# Population transfer between two coupled electronic states

## Conventions and result

- Model system: a point defect in a gate oxide with two electronic levels coupled by a local vibrational mode. The derivations hold for any number of nuclear coordinates $R$ with one common mass $M$.
- $H=T+V(R)$, with $T=-\frac{\hbar^2}{2M}\nabla^2$ and $V$ a real symmetric $2\times2$ matrix, independent of time.
- **Diabatic states** $|a\rangle,|b\rangle$: independent of $R$, with $V_{ab}=V_{ba}$.
- **Adiabatic states** $|1(R)\rangle,|2(R)\rangle$: real, orthonormal, smooth eigenvectors of $V(R)$ with energies $E_1<E_2$.
- One state, two expansions: $\Psi=\phi_a|a\rangle+\phi_b|b\rangle=\chi_1|1\rangle+\chi_2|2\rangle$, with $\int\Psi^\dagger\Psi\,dR=1$.
- Populations: $P_n=\int|\phi_n|^2dR$ for $n=a,b$ and $P_n=\int|\chi_n|^2dR$ for $n=1,2$.
- Derivative coupling: $F\equiv F_{12}=\langle1|\nabla2\rangle$, a scalar product over the electronic space at fixed $R$.
- Wavepackets vanish at the boundary fast enough that all surface terms vanish.

**Result.**

$$\frac{dP_a}{dt}=\frac{2}{\hbar}\,\mathrm{Im}\,\langle\phi_a|V_{ab}|\phi_b\rangle \qquad\text{(diabatic)}$$

$$\frac{dP_1}{dt}=-\frac{\hbar}{M}\,\mathrm{Im}\int F_{12}\cdot\left(\chi_1^*\nabla\chi_2-\chi_2\nabla\chi_1^*\right)dR \qquad\text{(adiabatic)}$$

$$\frac{dP_a}{dt}+\frac{dP_b}{dt}=0,\qquad \frac{dP_1}{dt}+\frac{dP_2}{dt}=0$$

## Route 1: equations of motion for the amplitudes

**Common step.** For any amplitude $f$ with $i\hbar\,\partial_tf=X$,

$$\frac{d}{dt}\int|f|^2dR=2\,\mathrm{Re}\int f^*\frac{X}{i\hbar}\,dR=\frac{2}{\hbar}\,\mathrm{Im}\int f^*X\,dR .$$

A Hermitian operator acting on $f$ itself gives a real integral and drops out.

**Diabatic.** Projection of the Schrödinger equation on $|a\rangle$:

$$i\hbar\,\partial_t\phi_a=(T+V_{aa})\phi_a+V_{ab}\phi_b .$$

$T+V_{aa}$ is Hermitian and drops out. The last term gives the diabatic rate. Exchange of $a$ and $b$ replaces the matrix element by its complex conjugate, so $dP_b/dt=-dP_a/dt$.

**Adiabatic: the coupled equation.** Differentiating $\langle m|n\rangle=\delta_{mn}$ for real states gives $\langle n|\nabla n\rangle=0$ and $F_{21}=-F_{12}$. Since two states span the electronic space,

$$\nabla|1\rangle=-F|2\rangle,\qquad \nabla|2\rangle=F|1\rangle .$$

Hence

$$\nabla\Psi=(\nabla\chi_1+F\chi_2)|1\rangle+(\nabla\chi_2-F\chi_1)|2\rangle .$$

A second derivative, projected on $|1\rangle$:

$$\langle1|\nabla^2\Psi\rangle=\nabla\cdot(\nabla\chi_1+F\chi_2)+F\cdot(\nabla\chi_2-F\chi_1)$$

$$=\nabla^2\chi_1-F^2\chi_1+2F\cdot\nabla\chi_2+(\nabla\cdot F)\chi_2 .$$

So

$$i\hbar\,\partial_t\chi_1=\left(T+E_1+\frac{\hbar^2F^2}{2M}\right)\chi_1-\frac{\hbar^2}{2M}\left[2F\cdot\nabla\chi_2+(\nabla\cdot F)\chi_2\right].$$

**Adiabatic: the rate.** The bracket acting on $\chi_1$ is Hermitian and drops out:

$$\frac{dP_1}{dt}=-\frac{\hbar}{M}\,\mathrm{Im}\int\chi_1^*\left[2F\cdot\nabla\chi_2+(\nabla\cdot F)\chi_2\right]dR .$$

Integrate the divergence term by parts:

$$\int\chi_1^*\chi_2\,\nabla\cdot F\,dR=-\int F\cdot\left(\chi_1^*\nabla\chi_2+\chi_2\nabla\chi_1^*\right)dR .$$

One of the two $\chi_1^*\nabla\chi_2$ terms cancels, and the adiabatic rate follows.

**Sum.** Exchange of 1 and 2 changes $F$ to $-F$ and the bracket $\chi_1^*\nabla\chi_2-\chi_2\nabla\chi_1^*$ to minus its complex conjugate. The latter has the same imaginary part as the bracket. The net change is one sign: $dP_2/dt=-dP_1/dt$.

## Route 2: the commutator with a projector

**Common step.** A population is the expectation value of a projector $\Pi$ that does not depend on time. The Heisenberg (Ehrenfest) equation gives

$$\frac{dP}{dt}=\frac{i}{\hbar}\langle[H,\Pi]\rangle=\frac{i}{\hbar}\langle[T,\Pi]\rangle+\frac{i}{\hbar}\langle[V,\Pi]\rangle .$$

- Diabatic projector: independent of $R$, so $[T,\Pi]=0$.
- Adiabatic projector: built from eigenvectors of $V$, so $[V,\Pi]=0$.

Diabatic transfer thus comes from the potential, adiabatic transfer from the kinetic energy.

**Diabatic.** With $\Pi_a=|a\rangle\langle a|$,

$$[V,\Pi_a]=V_{ab}\left(|b\rangle\langle a|-|a\rangle\langle b|\right).$$

Its expectation value is

$$\langle\phi_b|V_{ab}|\phi_a\rangle-\langle\phi_a|V_{ab}|\phi_b\rangle=-2i\,\mathrm{Im}\,\langle\phi_a|V_{ab}|\phi_b\rangle .$$

Multiplication by $i/\hbar$ gives the diabatic rate.

**Adiabatic: flux form.** Let $\Pi_1=|1\rangle\langle1|$ and $G=\nabla\Pi_1$, a Hermitian matrix for each component of the gradient. The product rule gives

$$[\nabla^2,\Pi_1]\Psi=\nabla\cdot(G\Psi)+G\cdot\nabla\Psi .$$

Integrate the first term by parts:

$$\int\Psi^\dagger[\nabla^2,\Pi_1]\Psi\,dR=\int\left[\Psi^\dagger G\cdot\nabla\Psi-(\nabla\Psi)^\dagger\cdot G\Psi\right]dR=2i\,\mathrm{Im}\int\Psi^\dagger G\cdot\nabla\Psi\,dR .$$

With the factors $-\hbar^2/2M$ and $i/\hbar$,

$$\frac{dP_1}{dt}=\frac{\hbar}{M}\,\mathrm{Im}\int\Psi^\dagger(\nabla\Pi_1)\cdot\nabla\Psi\,dR .$$

**Adiabatic: components.** From $\nabla|1\rangle=-F|2\rangle$,

$$\nabla\Pi_1=-F\left(|2\rangle\langle1|+|1\rangle\langle2|\right).$$

The components of $\nabla\Psi$ are $\langle1|\nabla\Psi\rangle=\nabla\chi_1+F\chi_2$ and $\langle2|\nabla\Psi\rangle=\nabla\chi_2-F\chi_1$. Therefore

$$\Psi^\dagger(\nabla\Pi_1)\cdot\nabla\Psi=-F\cdot\left(\chi_2^*\nabla\chi_1+\chi_1^*\nabla\chi_2\right)-F^2\left(|\chi_2|^2-|\chi_1|^2\right).$$

The last term is real and drops out. Since $\mathrm{Im}(\chi_2^*\nabla\chi_1)=-\mathrm{Im}(\chi_2\nabla\chi_1^*)$, the adiabatic rate follows.

**Sum.** $\Pi_a+\Pi_b$ and $\Pi_1+\Pi_2$ both equal the identity, which commutes with $H$. Each pair of rates sums to zero.

## Application: coupling linear in a local mode

**Model.** One mode of angular frequency $\omega$, with $R=q\sqrt{\hbar/M\omega}$. In units of $\hbar\omega$,

$$\frac{H}{\hbar\omega}=-\frac12\frac{\partial^2}{\partial q^2}+\frac{q^2}{2}+\begin{pmatrix}-\delta&gq\\gq&\delta\end{pmatrix},\qquad \delta=\frac{\Delta}{\hbar\omega},\quad g=\frac{\lambda}{\hbar\omega}.$$

Assumed parameters: $\hbar\omega=$ 50 meV, $\Delta=$ 75 meV, $\lambda=$ 40 meV. All rates below belong to this model.

**Adiabatic states.** With $\tan2\theta=gq/\delta$,

$$|1\rangle=\cos\theta\,|a\rangle-\sin\theta\,|b\rangle,\qquad |2\rangle=\sin\theta\,|a\rangle+\cos\theta\,|b\rangle,$$

$$F_{12}=\frac{d\theta}{dq}=\frac{g\delta}{2(\delta^2+g^2q^2)} .$$

Here $F_{12}$ is taken with respect to $q$, and $\hbar/M$ becomes $\omega$. The adiabatic gap $2\hbar\omega\sqrt{\delta^2+g^2q^2}$ is at least $2\Delta>0$, so the states are smooth for all $q$.

**Wavepacket at one instant.** Let $w$ be the population of $b$ and $k$ the mean dimensionless momentum of its packet:

$$\phi_a=\sqrt{1-w}\;u,\qquad \phi_b=\sqrt{w}\;u\,e^{ikq},\qquad u=\pi^{-1/4}e^{-q^2/2}.$$

**Diabatic rate.** From $\int u^2e^{ikq}dq=e^{-k^2/4}$, differentiation with respect to $k$ gives $\int u^2q\,e^{ikq}dq=\frac{ik}{2}e^{-k^2/4}$. Hence

$$\frac{dP_a}{dt}=\omega g\sqrt{w(1-w)}\;k\,e^{-k^2/4}.$$

**Adiabatic rate.** In the basis $a,b$,

$$\frac{d\Pi_1}{dq}=-\frac{d\theta}{dq}\begin{pmatrix}\sin2\theta&\cos2\theta\\\cos2\theta&-\sin2\theta\end{pmatrix}.$$

Needed for the flux form:

- $\mathrm{Im}(\phi_a^*\phi_a')=0$.
- $\mathrm{Im}(\phi_b^*\phi_b')=wk\,u^2$. It multiplies the odd function $\sin2\theta\,d\theta/dq$ and integrates to zero.
- $\mathrm{Im}(\phi_a^*\phi_b'+\phi_b^*\phi_a')=\sqrt{w(1-w)}\,k\,u^2\cos kq$.

With $\cos2\theta=\delta/\sqrt{\delta^2+g^2q^2}$,

$$\frac{dP_1}{dt}=-\omega\sqrt{w(1-w)}\;k\int_{-\infty}^{\infty}\frac{g\delta^2\,u^2\cos kq}{2(\delta^2+g^2q^2)^{3/2}}\,dq .$$

**Values** for $w=$ 0.8:

| $k$ | $dP_a/dt$ (ps⁻¹) | $dP_1/dt$ (ps⁻¹) |
|---|---|---|
| 0.6 | 13.3 | −3.88 |
| 1.2 | 20.4 | −6.34 |
| 2.4 | 13.8 | −5.75 |

In each row $P_a$ rises while $P_1$ falls. The two rates describe different projectors on the same $\Psi$. At $k=$ 1.2 the populations themselves are $P_a=$ 0.200 and $P_1=$ 0.217.

The plot below shows both rates as functions of $k$ for $w=$ 0.8, with $\hbar\omega=$ 50 meV, $\Delta=$ 75 meV and $\lambda=$ 40 meV held fixed. The rates have opposite signs at every $k>0$ shown, and the adiabatic one is smaller in magnitude over most of the range. It reaches its largest magnitude at a somewhat higher $k$ than the diabatic rate, so the two are not proportional.

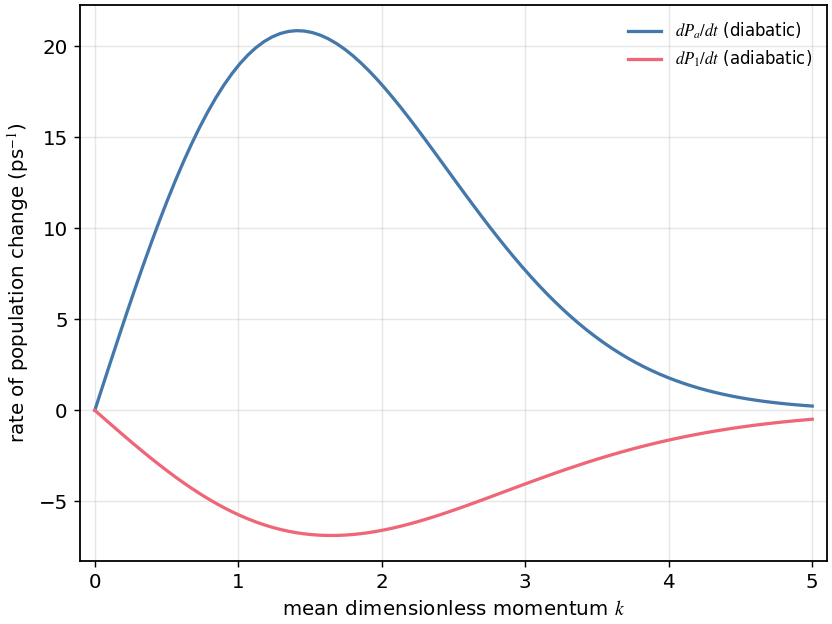

**Weak-coupling limit.** As $g\to0$ at fixed $\delta$ and $k>0$, the adiabatic integral tends to $g\,e^{-k^2/4}/2\delta$ at first order in $g$. The ratio of the rates becomes

$$\frac{dP_1/dt}{dP_a/dt}\to-\frac{\hbar\omega}{2\Delta},$$

which is −0.333 here. At the assumed coupling and $k=$ 1.2 the ratio is −0.311.

**Start from one diabatic state.** If $\phi_a=0$ at $t=0$, the diabatic rate is zero at that instant. Then $\partial_t\phi_a=V_{ab}\phi_b/i\hbar$, and

$$\left.\frac{d^2P_a}{dt^2}\right|_0=2\int|\partial_t\phi_a|^2dR=\frac{2}{\hbar^2}\int V_{ab}^2|\phi_b|^2dR .$$

For $\phi_b=u$ and $V_{ab}=\lambda q$, $\langle q^2\rangle=\frac12$ gives $d^2P_a/dt^2=\lambda^2/\hbar^2$. Transfer starts quadratically in time.

## What each route assumes

**Both routes**

- A closed space of two electronic states, a Hamiltonian independent of time and a common mass.
- Vanishing surface terms.
- For the adiabatic rate: an open gap and twice differentiable electronic states wherever the wavepackets live.

**Route 1**

- Real adiabatic states from the start. This removes $\langle n|\nabla n\rangle$ and fixes $F_{21}=-F_{12}$ before the coupled equations are written.
- Hermiticity of $T$ on each amplitude separately, and a vanishing surface term $F\chi_1^*\chi_2$.

**Route 2**

- $\Pi\Psi$ must lie in the domain of $H$, so that $H$ can be moved from one side of the scalar product to the other.
- A vanishing surface term $\Psi^\dagger(\nabla\Pi_1)\Psi$.
- Up to the flux form, the adiabatic derivation uses $[V,\Pi_1]=0$ and $\Pi_1^\dagger=\Pi_1$, but no phase choice for $|1\rangle$. Real states and the restriction to two levels enter when $\nabla\Pi_1$ is written through $F_{12}$.